# Cusp condition and small-$r$ expansion for a one-electron atom

**Problem.** An electron is bound to a point nucleus of charge $Ze$.

(a) Expand the radial function about the nucleus through relative order $r^2$, for any orbital quantum number $l$.

(b) Find the energies and the leading coefficient of the expansion, in particular $R_{ns}(0)$ and $R'_{np}(0)$.

(c) Deduce the cusp condition for the electron density.

(d) Evaluate the density and its slope at the nucleus for the 1s and 2s states of hydrogen.

## Premises and conventions

1. The electron obeys the non-relativistic Schrödinger equation, without spin and without external fields.
2. The nucleus is a point charge of infinite mass at the origin, with $Z>0$.
3. An admissible state has energy $E<0$, is normalised, and has a finite kinetic energy $\tfrac12\int|\nabla\psi|^2\,d^3r$.
4. Hartree atomic units are used: lengths are in units of the Bohr radius $a_0$ and energies in units of $E_h$. The Hamiltonian is then $H=-\tfrac12\nabla^2-Z/r$.
5. Eigenfunctions are written $\psi=R(r)Y_{lm}(\theta,\varphi)$, with $\int|Y_{lm}|^2d\Omega=1$ and $\int_0^\infty R^2r^2dr=1$. The function $R$ is real and is positive just outside the origin.
6. A prime means $d/dr$, and a value at $r=0$ is the limit $r\to0^+$. The symbol $\rho(r)$ denotes the probability density $|\psi|^2$ averaged over directions.

## (a) Expansion about the nucleus

### Step 1. Radial equation and recurrence

The angular part of the Laplacian acts on $Y_{lm}$ as multiplication by $-l(l+1)/r^2$. Multiplying $H\psi=E\psi$ by $-2$ therefore gives

$$R''+\frac{2}{r}R'+\left[\frac{2Z}{r}+2E-\frac{l(l+1)}{r^2}\right]R=0. \tag{1}$$

The coefficient of $R'$ has a simple pole at $r=0$, and that of $R$ has a pole of at most second order. The origin is thus a regular singular point, and the method of Frobenius applies. Put

$$R=c\,r^s\sum_{k=0}^\infty b_kr^k,\qquad b_0=1,\quad c\neq0 .$$

The derivative terms and the centrifugal term together turn $r^{s+k}$ into $[(s+k)(s+k+1)-l(l+1)]\,r^{s+k-2}$. The Coulomb term lowers a power by one, and the energy term leaves it unchanged. The total coefficient of $r^{s+k-2}$ must vanish:

$$[(s+k)(s+k+1)-l(l+1)]\,b_k+2Zb_{k-1}+2Eb_{k-2}=0, \tag{2}$$

where $b_{-1}=b_{-2}=0$. For $k=0$ this is the indicial equation $(s-l)(s+l+1)=0$, with roots $s=l$ and $s=-l-1$.

### Step 2. Choice of the root

By the theorem of Frobenius, the larger root $s=l$ gives a series solution $R_1\simeq r^l$. It converges for every $r$, because (1) has no other singular point at finite $r$.

The Wronskian of two solutions of (1) is proportional to $r^{-2}$. An independent second solution is therefore

$$R_2=R_1\int^r\frac{dr'}{r'^2R_1(r')^2}\simeq-\frac{r^{-l-1}}{2l+1}\qquad(r\to0),$$

where $r'$ is the integration variable. The kinetic energy is the sum of $\tfrac12\int R'^2r^2dr$ and a non-negative centrifugal part. For a solution containing $R_2$, the integrand $R'^2r^2$ grows as $r^{-2l-2}$ near the origin, so the integral diverges for every $l\ge0$. Premise 3 excludes such a solution. Hence $s=l$, and $c>0$ by premise 5.

### Step 3. The first coefficients

With $s=l$ the bracket in (2) equals $k(k+2l+1)$, so

$$k(k+2l+1)\,b_k=-2Zb_{k-1}-2Eb_{k-2}. \tag{3}$$

For $k=1$ this reads $(2l+2)b_1=-2Z$. For $k=2$ it reads $2(2l+3)b_2=-2Zb_1-2E$. Solving in turn,

$$b_1=-\frac{Z}{l+1},\qquad b_2=\frac{1}{2l+3}\left[\frac{Z^2}{l+1}-E\right].$$

The expansion is

$$\boxed{R=c\,r^l\left[1-\frac{Zr}{l+1}+\frac{1}{2l+3}\left(\frac{Z^2}{l+1}-E\right)r^2+O(r^3)\right]} \tag{4}$$

The energy first enters (3) at $k=2$. All bound states with the same $Z$ and $l$ therefore share the same linear coefficient $b_1$.

## (b) Energies and leading coefficient

### Step 4. Quantisation

Equation (4) leaves $E$ and $c$ undetermined; both follow from normalisation. Substituting $R=c\,r^lw(r)$ in (1) removes the centrifugal term:

$$w''+\frac{2(l+1)}{r}w'+\left(\frac{2Z}{r}+2E\right)w=0 .$$

Write $E=-\kappa^2/2$ with $\kappa>0$, and put $w=e^{-\kappa r}F$. The terms in $\kappa^2$ cancel, leaving

$$F''+\left[\frac{2(l+1)}{r}-2\kappa\right]F'+\frac{2[Z-\kappa(l+1)]}{r}F=0 .$$

In the variable $x=2\kappa r$ this is Kummer's equation,

$$x\frac{d^2F}{dx^2}+(2l+2-x)\frac{dF}{dx}-\left(l+1-\frac{Z}{\kappa}\right)F=0 .$$

Its regular solution with $F(0)=1$ is the confluent hypergeometric function ${}_1F_1(l+1-Z/\kappa;\,2l+2;\,x)$. Unless its series terminates, this function grows at large $x$ as $e^x$ times a power of $x$. Then $R$ grows as $e^{\kappa r}$ times a power of $r$ and cannot be normalised.

The series terminates when $l+1-Z/\kappa=-N$ with $N=0,1,2,\dots$ Defining $n=N+l+1$ gives

$$\kappa=\frac Zn,\qquad E_n=-\frac{Z^2}{2n^2},\qquad n\ge l+1 .$$

Inserting this energy in (4),

$$R_{nl}=c_{nl}\,r^l\left[1-\frac{Zr}{l+1}+\frac{2n^2+l+1}{2n^2(l+1)(2l+3)}\,Z^2r^2+O(r^3)\right]. \tag{5}$$

For $l=0$ the constant $c_{n0}$ is the value at the nucleus, so

$$\boxed{R_{ns}=R_{ns}(0)\left[1-Zr+\frac{Z^2}{6}\left(2+\frac1{n^2}\right)r^2+O(r^3)\right]} \tag{6}$$

### Step 5. Normalisation

Let $\alpha=2l+1$. The terminating series is a multiple of the associated Laguerre polynomial $L_N^\alpha$, taken in the convention $L_N^\alpha(0)=(N+\alpha)!/(N!\,\alpha!)$. Thus

$$R_{nl}=c_{nl}\,r^le^{-x/2}\,\frac{L_N^\alpha(x)}{L_N^\alpha(0)},\qquad x=\frac{2Zr}{n}. \tag{7}$$

These polynomials obey the orthogonality relation and the three-term recurrence

$$\int_0^\infty x^\alpha e^{-x}L_N^\alpha L_M^\alpha\,dx=\frac{(N+\alpha)!}{N!}\,\delta_{NM},$$

$$xL_N^\alpha=(2N+\alpha+1)L_N^\alpha-(N+1)L_{N+1}^\alpha-(N+\alpha)L_{N-1}^\alpha ,$$

with $L_{-1}^\alpha=0$. Multiply the recurrence by $x^\alpha e^{-x}L_N^\alpha$ and integrate. The last two terms vanish by orthogonality, and $2N+\alpha+1=2n$, so

$$\int_0^\infty x^{\alpha+1}e^{-x}\,[L_N^\alpha(x)]^2dx=2n\,\frac{(N+\alpha)!}{N!}.$$

Since $r^{2l+2}dr=(n/2Z)^{2l+3}x^{\alpha+1}dx$, the normalisation condition becomes

$$1=c_{nl}^2\left(\frac{n}{2Z}\right)^{2l+3}\left[\frac{N!\,\alpha!}{(N+\alpha)!}\right]^2\,2n\,\frac{(N+\alpha)!}{N!}.$$

With $N=n-l-1$ and $N+\alpha=n+l$, this gives

$$c_{nl}^2=\left(\frac{2Z}{n}\right)^{2l+3}\frac{(n+l)!}{2n\,(n-l-1)!\,[(2l+1)!]^2}. \tag{8}$$

For $l=0$ the ratio $(n+l)!/(n-l-1)!$ equals $n$, and $c_{n0}^2=(2Z/n)^3/2$. For $l=1$ the ratio equals $n(n^2-1)$, and $c_{n1}^2=(2Z/n)^5(n^2-1)/72$. By (5), a p function vanishes at the origin and has slope $c_{n1}$ there. Therefore

$$\boxed{R_{ns}(0)^2=\frac{4Z^3}{n^3},\qquad R'_{np}(0)^2=\frac49\,\frac{Z^5(n^2-1)}{n^5}} \tag{9}$$

## (c) The cusp condition

### Step 6. Density of an eigenstate

By the normalisation of $Y_{lm}$, the direction-averaged density is $\rho_{nl}=R_{nl}^2/4\pi$. Squaring the series,

$$\rho_{nl}=\frac{c_{nl}^2}{4\pi}\,r^{2l}\left[1-\frac{2Zr}{l+1}+(b_1^2+2b_2)\,r^2+O(r^3)\right].$$

Dividing by $r^{2l}$ and taking the logarithmic derivative removes $c_{nl}$ and yields the cusp condition for any $l$:

$$\boxed{\lim_{r\to0}\frac{d}{dr}\ln\frac{\rho_{nl}(r)}{r^{2l}}=-\frac{2Z}{l+1}} \tag{10}$$

For $l\ge1$ the density starts as $r^{2l}$, so both $\rho(0)$ and $\rho'(0)$ vanish. For $l=0$, equation (6) gives $b_1^2+2b_2=Z^2+Z^2(2+1/n^2)/3$. Together with (9), this gives

$$\rho_{ns}=\frac{Z^3}{\pi n^3}\left[1-2Zr+\frac{Z^2}{3}\left(5+\frac1{n^2}\right)r^2+O(r^3)\right], \tag{11}$$

and hence

$$\boxed{\rho'_{ns}(0)=-2Z\,\rho_{ns}(0)=-\frac{2Z^4}{\pi n^3}} \tag{12}$$

Along the $z$ axis $r=|z|$, so the s density is $\rho(0)[1-2Z|z|+O(z^2)]$. It is continuous at the nucleus, but its slope jumps there by $-4Z\rho(0)$. This kink is the cusp.

The cusp cancels the Coulomb singularity. Since $\nabla^2r=2/r$, an s function $\psi=\psi(0)(1+b_1r+\dots)$ has

$$H\psi=-\psi(0)\,\frac{b_1+Z}{r}+O(1).$$

The term $-b_1/r$ comes from the kinetic energy and the term $-Z/r$ from the potential. They cancel for $b_1=-Z$, as they must for $H\psi$ to equal the finite quantity $E\psi$.

### Step 7. Superpositions

A finite superposition of bound states can be written

$$\psi=\sum_{l,m}f_{lm}(r)Y_{lm},\qquad f_{lm}=\sum_nA_{nlm}R_{nl},$$

with constant amplitudes $A_{nlm}$. Orthonormality of the spherical harmonics gives $\rho=\sum_{l,m}|f_{lm}|^2/4\pi$.

The terms with $l\ge1$ are $O(r^2)$ and contribute to neither $\rho(0)$ nor $\rho'(0)$. Every $R_{ns}$ satisfies $R'(0)=-ZR(0)$ with the same $Z$, so by linearity $f'_{00}(0)=-Zf_{00}(0)$. It follows that

$$\rho'(0)=\frac{2\,\mathrm{Re}\,[f_{00}^*(0)f'_{00}(0)]}{4\pi}=-2Z\rho(0).$$

Under premises 1 to 3, the relation $\rho'(0)=-2Z\rho(0)$ thus holds for every finite superposition of bound states.

## (d) Numerical illustration: hydrogen 1s and 2s

Set $Z=1$. Restoring units in (12),

$$\rho_{ns}(0)=\frac{1}{\pi n^3a_0^3},\qquad \rho'_{ns}(0)=-\frac{2}{\pi n^3a_0^4}.$$

With the Bohr radius equal to 0.5292 Å, the values are:

| Quantity | 1s | 2s |
|---|---|---|
| $\rho(0)$ in Å⁻³ | 2.148 | 0.2685 |
| $\rho'(0)$ in Å⁻⁴ | −8.118 | −1.015 |
| $\rho'(0)/\rho(0)$ in Å⁻¹ | −3.779 | −3.779 |

To check the expansion, take the closed forms given by (7) and (8), again in atomic units, and expand the exponentials:

$$\rho_{1s}=\frac{e^{-2r}}{\pi}=\frac1\pi\left[1-2r+2r^2-\frac43r^3+O(r^4)\right],$$

$$\rho_{2s}=\frac{(1-r/2)^2e^{-r}}{8\pi}=\frac1{8\pi}\left[1-2r+\frac74r^2-\frac{11}{12}r^3+O(r^4)\right].$$

The linear and quadratic coefficients agree with (11) for $n=1$ and $n=2$. At a distance of 0.05 $a_0$ from the nucleus, the ratio $\rho(r)/\rho(0)$ is:

| Evaluation | 1s | 2s |
|---|---|---|
| Through the linear term | 0.900000 | 0.900000 |
| Through the quadratic term, equation (11) | 0.905000 | 0.904375 |
| Closed form | 0.904837 | 0.904262 |
| Closed form minus equation (11) | −1.63 × 10⁻⁴ | −1.13 × 10⁻⁴ |
| Cubic term | −1.67 × 10⁻⁴ | −1.15 × 10⁻⁴ |

For both states the cubic term accounts for the remainder to within 3 per cent.

The 2s density at the nucleus and its slope are each $1/8$ of the 1s values. The two states therefore have the same logarithmic slope, $-2/a_0$, equal to −3.779 Å⁻¹, and their scaled profiles $\rho(r)/\rho(0)$ first differ at order $r^2$.

The distance $r$ runs in the plot from the nucleus out to $a_0/2$, with $Z=1$, and the closed forms of $\rho(r)/\rho(0)$ for 1s and 2s are compared with their expansions. Both profiles leave the nucleus along the same tangent $1-2r/a_0$, as the cusp condition requires, and farther out the 2s profile falls slightly below the 1s profile. The quadratic approximations (11) follow the closed forms further than the tangent does, but lie above them because the omitted cubic terms are negative.

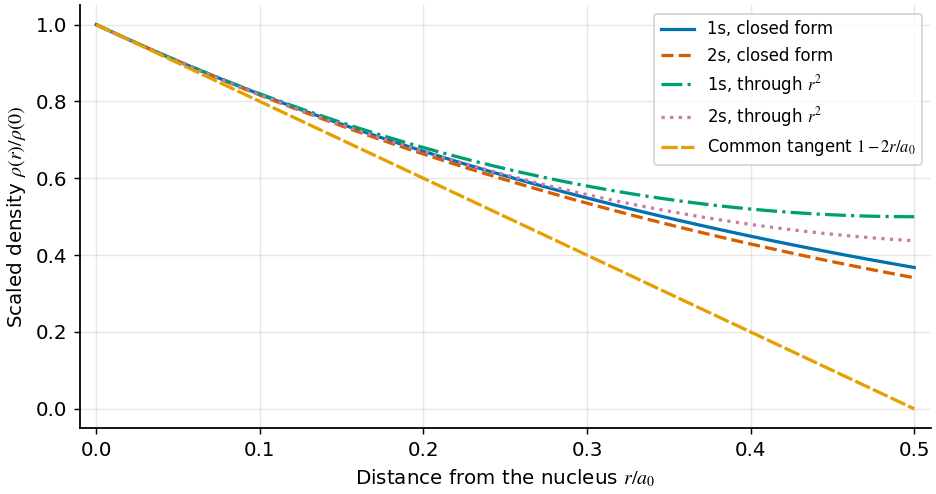

